Two excited electronic states of a molecule share a set of vibrations. The maps show the lower of the two energies, $V_-$, in a model with round parameters, loosely patterned on pyrazine but not fitted to it. Each panel has a different starting energy $E_2$ for the second state. Across runs $m$, the position along the line joining the energy minima that the two states would have if they didn't mix. Upwards runs $Q_c$, a vibration that mixes them. At the black cross the two states have equal energy.

**Your task.** Find the one panel in which you can walk all the way round the cross without leaving the contoured region. In that panel, take three places on the line $Q_c = 0$:

- A, at $m = -1$
- B, at the cross
- C, at $m = +1$

Name each one as a valley floor, a pass or a peak, and put them in order of height. Then estimate how far B lies above the orange minima. No contour gives you that number.

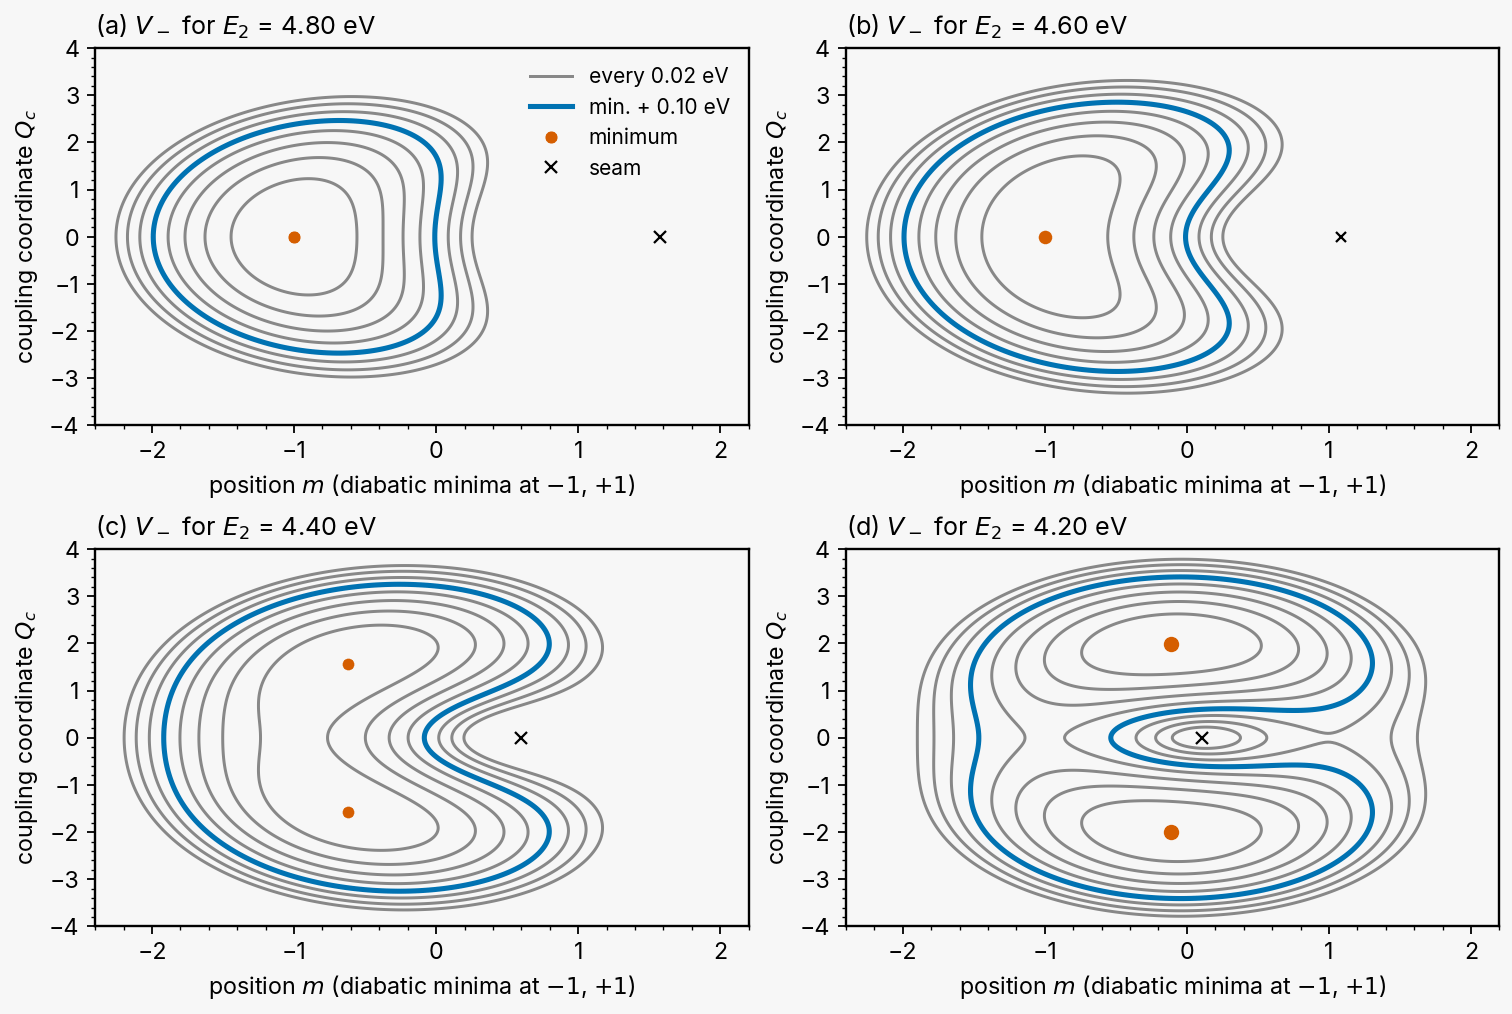

**Line of reasoning**

*The panel.* Only in (d) do contours close around the cross. In the other three, the contoured region stops short of it on the left.

*The names.* Walk from one orange dot to the other through A. You climb to $Q_c = 0$ and then descend. Walk through A from left to right instead, and you descend first, then climb. Highest one way and lowest the other: A is a pass. C passes the same test. B is enclosed by rings that rise inwards, so it is a peak.

*The order.* Count from the blue line, which lies 0.10 eV above the minima; neighbouring lines differ by 0.02 eV. The pass at C lies between the 0.12 and 0.14 eV lines. The lines around A are on the other side of blue, so A is lower. The innermost ring around B is the 0.16 eV line. From low to high: A, C, B.

*The height of B.* Start at the blue line's leftmost point near the cross and move right along $Q_c = 0$. Note where you meet the next three grey lines. The gaps between them shrink slightly each time, so the slope is steepening. A rounded summit would flatten out near its top; this one is the tip of a cone, where the two energy surfaces touch.

Now continue the pattern of shrinking gaps from the innermost ring to the cross. There is room for two more steps, the second ending almost at the cross itself:

$$0.16 + 2 \times 0.02 = 0.20\ \text{eV}.$$

A round trip through both passes therefore needs only a little over 0.12 eV, far less than reaching the tip. Yet the trip leaves a trace of the tip: follow the real electronic wavefunction smoothly once around the cross, and it comes back with its sign reversed.